\paragraph{Premises and conventions.}
An elastic film fills $0<z<h$ on a thick substrate, with its free surface at $z=0$. A flat grain boundary, far from any other, lies in the plane $x=0$, and the diffusional change of the state does not depend on $y$. Tension is positive. Film and substrate are isotropic and share the same Young modulus $E$ and Poisson ratio $\nu$, and $E^*=E/(1-\nu^2)$. Before diffusion the film carries the uniform stress $\sigma_{xx}=\sigma_0>0$. Let $w(z,t)$ be the thickness of solid inserted into the boundary since then, so that $w(z,0)=0$, and let $\sigma_n(z,t)$ be the normal stress on it. Slopes and strains are small. Atoms move along the boundary but not into the substrate, along the interface or through the grains, so $w=0$ at and below $z=h$. The surface stays flat and supplies or takes up atoms without resistance.

\paragraph{Why the chemical potential is $-\sigma_n\Omega$.}
Count $\mu$ from an atom at the stress-free surface. Spread one atomic volume $\Omega$ over a boundary area $a$. The grains move apart by $\Omega/a$, and the force $\sigma_n a$ does the work $\sigma_n\Omega$. To first order in stress this work is the whole change of free energy, with its sign reversed:
\begin{equation}
\mu=-\sigma_n\Omega .
\end{equation}
Tension therefore draws atoms in from the surface, where $\mu=0$.

\paragraph{From flux to inserted thickness.}
Let the boundary be a slab of width $\delta$ with $1/\Omega$ atoms per volume and diffusivity $D_b$. The Nernst--Einstein relation gives the drift velocity $-(D_b/kT)\,\partial\mu/\partial z$. The number of atoms passing per time and per length along $y$ is
\begin{equation}
J=-\frac{\delta D_b}{\Omega kT}\frac{\partial\mu}{\partial z}
=\frac{\delta D_b}{kT}\frac{\partial\sigma_n}{\partial z}.
\end{equation}
Where $J$ falls with depth, atoms accumulate, each adding the volume $\Omega$. Hence $\partial w/\partial t=-\Omega\,\partial J/\partial z$, or
\begin{equation}
\frac{\partial w}{\partial t}=-M\frac{\partial^2\sigma_n}{\partial z^2},
\qquad M=\frac{\delta D_b\Omega}{kT}. \label{eq:diff}
\end{equation}
The surface condition is $\sigma_n(0,t)=0$. The closed lower end has $J=0$, so $\partial\sigma_n/\partial z=0$ at $z=h$.

\paragraph{Where the factor one quarter comes from.}
Take first a boundary in an infinite body, with $w=w_q\cos qz$ and $q>0$. By symmetry each grain face moves by $w/2$ and carries no shear. For the grain $x>0$ use the Airy function
\begin{equation}
\phi=-\frac{B}{q^2}(1+qx)e^{-qx}\cos qz,
\end{equation}
with $\sigma_{xx}=\partial_z^2\phi$, $\sigma_{zz}=\partial_x^2\phi$ and $\sigma_{xz}=-\partial_x\partial_z\phi$. It is biharmonic, and
\begin{align}
\sigma_{xx}&=B(1+qx)e^{-qx}\cos qz,\\
\sigma_{zz}&=B(1-qx)e^{-qx}\cos qz,\\
\sigma_{xz}&=Bqx\,e^{-qx}\sin qz .
\end{align}
The shear vanishes on $x=0$, as required. In plane strain
\begin{equation}
\varepsilon_{xx}=\frac{1}{E^*}\left(\sigma_{xx}-\frac{\nu}{1-\nu}\sigma_{zz}\right).
\end{equation}
The displacement vanishes far away, so its value on the face is minus the integral of $\varepsilon_{xx}$ over $x$ from 0 to $\infty$. The $\sigma_{zz}$ term integrates to zero and the $\sigma_{xx}$ term gives $2B\cos qz/q$. Thus
\begin{equation}
\frac{w}{2}=-\frac{2B}{E^*q}\cos qz,
\qquad
\sigma_q=B=-\frac{E^*}{4}|q|\,w_q . \label{eq:mode}
\end{equation}
Two faces, each with half the displacement, turn the factor $1/2$ of a single half-space into $1/4$.

\paragraph{The cubic decay rate.}
Inserting \eqref{eq:mode} into \eqref{eq:diff} gives
\begin{equation}
\frac{dw_q}{dt}=Mq^2\sigma_q=-\frac{\delta D_b\Omega E^*}{4kT}|q|^3w_q . \label{eq:rate}
\end{equation}
Two powers of $q$ come from diffusion and one from elasticity. The premise is an infinite body; a free surface changes the elastic part, as follows.

\paragraph{From modes to dislocations.}
In real space \eqref{eq:mode} reads
\begin{equation}
\sigma(z)=-\frac{E^*}{4\pi}\,\mathrm{PV}\!\!\int_{-\infty}^{\infty}\frac{w'(s)}{z-s}\,ds . \label{eq:hilbert}
\end{equation}
To check this, put $w=\cos qz$ and $s=z+y$. The part odd in $y$ drops out, and $\int_{-\infty}^{\infty}\sin(qy)\,dy/y=\pi$ restores $-(E^*/4)q\cos qz$.

A layer of thickness $b$ that ends at depth $s$ and fills the side $z<s$ has $w'=-b$ times a delta function. It is an edge dislocation with $\sigma=E^*b/[4\pi(z-s)]$ on the boundary: compression beside the layer, tension ahead of it. Its Airy function is $(E^*b/8\pi)(z-s)\ln r_1^2$ with $r_1^2=x^2+(z-s)^2$. This function is even in $x$, so it leaves no shear on $x=0$, and its second $z$-derivative there is the stated stress.

\paragraph{What the free surface adds.}
On $z=0$ both $\sigma_{zz}$ and $\sigma_{xz}$ must vanish. It suffices that $\phi=0$ and $\partial_z\phi=0$ there. Let $r_2^2=x^2+(z+s)^2$. The function $(z-s)\ln(r_1^2/r_2^2)$ vanishes on $z=0$ but has the slope $4s^2/(x^2+s^2)$. The function $4sz(z+s)/r_2^2$ also vanishes there and has the same slope. Their difference gives
\begin{equation}
\phi=\frac{E^*b}{8\pi}\left[(z-s)\ln\frac{r_1^2}{r_2^2}-\frac{4sz(z+s)}{r_2^2}\right].
\end{equation}
Each added term is a harmonic function times a polynomial of first degree in $z$, hence biharmonic. Each is regular for $z>0$, so the dislocation content is unchanged. Two $z$-derivatives at $x=0$ yield the stress $E^*b\,S(z,s)/4\pi$ with
\begin{equation}
S(z,s)=\frac{1}{z-s}+\frac{s^2-4sz-z^2}{(z+s)^3}. \label{eq:S}
\end{equation}
A wedge with $w(h)=0$ is a stack of such layers with $b=-w'(s)\,ds$, and
\begin{equation}
\sigma_n(z)=\sigma_0-\frac{E^*}{4\pi}\,\mathrm{PV}\!\!\int_0^h w'(s)\,S(z,s)\,ds . \label{eq:half}
\end{equation}

The free surface weakens the stress of a dislocation near the surface and everywhere below the dislocation, but strengthens it slightly over a range just above the dislocation. The curve shows the ratio of $S(z,s)$ to its infinite-body part $1/(z-s)$ on the boundary $x=0$; with depth measured in units of $s$, no other parameter enters. The ratio rises from zero at the surface to 1.19 at $z=s/2$, returns to 1 at the dislocation and then falls towards zero.

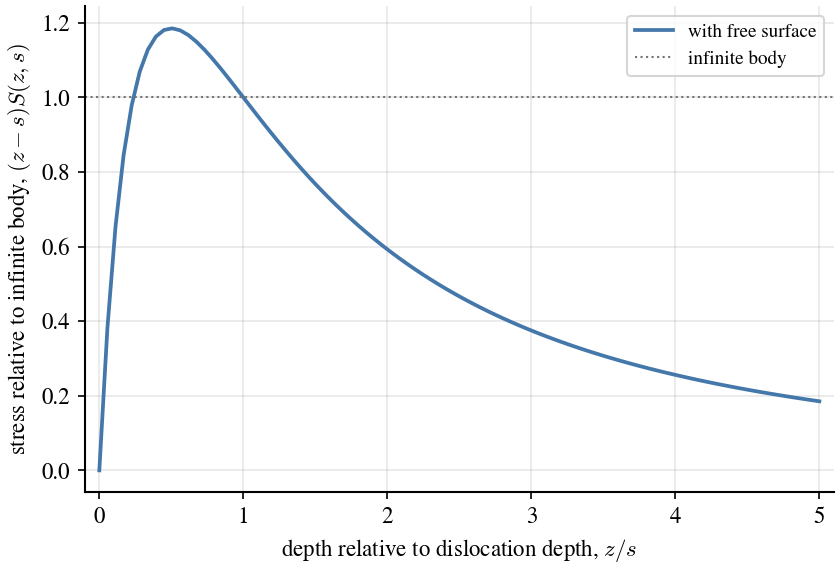

\paragraph{Why there is one solution, and why it relaxes.}
Let $v$ be the difference of two solutions and $\hat\sigma$ the stress that $v$ alone produces. Then $\partial_t v=-M\hat\sigma''$, with $\hat\sigma(0)=0$ and $\hat\sigma'(h)=0$. The strain energy per length along $y$ is $U=-\frac12\int_0^h\hat\sigma v\,dz$, which is positive unless $v=0$. Betti's reciprocity makes the two parts of $dU/dt$ equal, so
\begin{equation}
\frac{dU}{dt}=-\int_0^h\hat\sigma\,\partial_t v\,dz
=M\int_0^h\hat\sigma\hat\sigma''dz=-M\int_0^h(\hat\sigma')^2dz . \label{eq:energy}
\end{equation}
Equal initial states have $U=0$ at the start, and $U$ cannot grow, so they stay equal. For a mode $v\propto e^{-\lambda t}$, \eqref{eq:energy} gives $\lambda=M\int(\hat\sigma')^2dz/(2U)$. This is positive, because $\hat\sigma'=0$ together with $\hat\sigma(0)=0$ would mean $\hat\sigma=0$ and $v=0$.

\paragraph{Why the wedge deepens as $t^{1/3}$.}
Let the boundary have no lower end, with the wedge and its stress decaying at depth; the energy argument then holds with $h\to\infty$. Equation \eqref{eq:S} contains no length of its own: scaling $z$ and $s$ by a factor divides $S$ by that factor. Try
\begin{equation}
L=(ME^*t)^{1/3},\quad \xi=\frac zL,\quad
w=\frac{\sigma_0L}{E^*}W(\xi),\quad \sigma_n=\sigma_0\Sigma(\xi). \label{eq:sim}
\end{equation}
Since $dL/dt=ME^*/(3L^2)$, the left side of \eqref{eq:diff} is $M\sigma_0(W-\xi W')/(3L^2)$ and the right side is $-M\sigma_0\Sigma''/L^2$. Time cancels:
\begin{equation}
\tfrac13(W-\xi W')=-\Sigma'',\qquad
\Sigma=1-\frac1{4\pi}\,\mathrm{PV}\!\!\int_0^\infty W'(\eta)S(\xi,\eta)\,d\eta ,
\end{equation}
with $\Sigma(0)=0$. The scaling maps a solution that starts from $w=0$ onto another such solution. As there is one solution, it has the form \eqref{eq:sim}. The depth at which $w$ has dropped to a fixed fraction of its surface value therefore grows as $t^{1/3}$, and the inserted area $\int w\,dz$ as $t^{2/3}$.

\paragraph{The relaxation time of a film.}
For finite $h$ measure $z$ and $s$ in units of $h$, $w$ and $b$ in units of $\sigma_0h/E^*$, stress in units of $\sigma_0$, and time in units of
\begin{equation}
\tau=\frac{h^3}{ME^*}=\frac{kT\,h^3}{E^*\Omega\,\delta D_b}. \label{eq:tau}
\end{equation}
No parameter remains, so each relaxation time is a pure number times $\tau$. To find the largest, integrate $-\sigma_n''=\partial_t w$ with the two end conditions:
\begin{equation}
\sigma_n(z)=\int_0^1\min(z,\zeta)\,\partial_t w(\zeta)\,d\zeta .
\end{equation}
For a unit layer filling $0<\zeta<s$ the integral is
\begin{equation}
\Gamma(z,s)=ms-\tfrac12m^2,\qquad m=\min(z,s).
\end{equation}
Now replace the wedge by $n$ dislocations $b_k$ at depths $s_k$ and read the stress at $n$ depths $z_i$, one above each dislocation:
\begin{equation}
s_k=\cos^2\frac{(k-\frac12)\Delta}{2},\quad
z_i=\cos^2\frac{i\Delta}{2},\quad \Delta=\frac{2\pi}{2n+1}. \label{eq:nodes}
\end{equation}
This is the trapezoidal rule in the angle $\theta$, where $s=\cos^2(\theta/2)$. The stress points lie midway between nodes in $\theta$, which gives the principal value. With $A_{ik}=-S(z_i,s_k)/4\pi$ and $\Gamma_{ik}=\Gamma(z_i,s_k)$ the wedge obeys
\begin{equation}
\Gamma\,\dot b=\mathbf 1-A\,b . \label{eq:disc}
\end{equation}
A deviation from the end state that decays as $e^{-t/c}$ satisfies $A^{-1}\Gamma\,b=c\,b$. The largest eigenvalue $c_1$ follows from the ratio of the traces of $(A^{-1}\Gamma)^9$ and $(A^{-1}\Gamma)^8$, since the largest eigenvalue dominates high powers. With $n=$ 60 the result is $c_1=$ 1.07. For comparison, \eqref{eq:rate} applied to a quarter wave, $q=\pi/2h$, gives $32/\pi^3=$ 1.03. The slowest relaxation time is thus
\begin{equation}
t_1=c_1\tau .
\end{equation}

\paragraph{Why the end state has the elastic field of a crack.}
When $\partial w/\partial t=0$, \eqref{eq:diff} makes $\sigma_n$ linear in $z$. The closed end removes the slope and the surface removes the constant, so $\sigma_n=0$ over the whole boundary. The opening $w$ is filled with solid, but the tractions are those of a crack of length $h$ that starts at the surface. Hence the elastic field is also that of the crack.

\paragraph{How the stress intensity is read from the wedge.}
Let $r$ be the distance above the tip and $w=C\sqrt r$ close to it. At a distance $x'$ ahead of the tip the singular part of \eqref{eq:half} is
\begin{equation}
\sigma_n=\frac{E^*C}{8\pi}\int_0^\infty\frac{dr}{\sqrt r\,(x'+r)}
=\frac{E^*C}{8\sqrt{x'}} .
\end{equation}
By definition $\sigma_n=K/\sqrt{2\pi x'}$, so $K=\sqrt{2\pi}\,E^*C/8$. In the angle of \eqref{eq:nodes}, $r=h\sin^2(\theta/2)$, and $w$ rises from the tip as $C\sqrt h\,\theta/2$. If $\beta_0$ denotes the limit of $b_k/\Delta$ at $\theta=0$ in the units above, then
\begin{equation}
K=f\,\sigma_0\sqrt{\pi h},\qquad f=\frac{\beta_0}{2\sqrt2}.
\end{equation}
The end state of \eqref{eq:disc} is $b=A^{-1}\mathbf 1$. Because $b$ is even in $\theta$, a parabola through its first two values gives $\beta_0=(9b_1-b_2)/(8\Delta)$. The result is $f=$ 1.12. The sum of all $b_k$ is the inserted thickness at the surface, $w(0)=$ 5.82 $\sigma_0h/E^*$.

\paragraph{Numbers for an aluminium film on silicon.}
Take $h=$ 500 nm, a stress-free temperature of 550 K, and cooling to 450 K, where the film is then held. Diffusion during cooling is left out. The compiled elastic constants of Al listed by Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa at room temperature. The model uses them unchanged at the holding temperature. It treats the film as isotropic through the Voigt averages
\begin{equation}
\kappa=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5 ,
\end{equation}
and gives the substrate the same elastic constants, as the derivation requires. Then
\begin{equation}
E^*=\frac{4G(3\kappa+G)}{3\kappa+4G},\qquad
\frac{E}{1-\nu}=\frac{18\kappa G}{3\kappa+4G},
\end{equation}
which are 80.2 GPa and 108 GPa.

The thick substrate fixes the in-plane size of the film. With the expansion coefficients of Kaye and Laby Online, 23.1 ppm/K for Al and 2.6 ppm/K for Si at 293 K, taken as constant, cooling by $T_0-T$ leaves the equibiaxial tension
\begin{equation}
\sigma_0=\frac{E}{1-\nu}(\alpha_{\rm Al}-\alpha_{\rm Si})(T_0-T),
\end{equation}
here 221 MPa.

The kinetic parameters are assumed: $\Omega=$ 0.017 nm$^3$, $\delta=$ 0.5 nm and $D_b=$ 20000 nm$^2$/s. Equation \eqref{eq:tau} gives $\tau=$ 57.0 s, and the slowest mode decays with $t_1=$ 61.0 s. The completed wedge is 8.02 nm thick at the surface, and its tip at the interface carries $K=$ 0.311 MPa$\,$m$^{1/2}$. These are results of the model: the times rest on the assumed kinetic parameters, and $K$ on the matched elastic constants.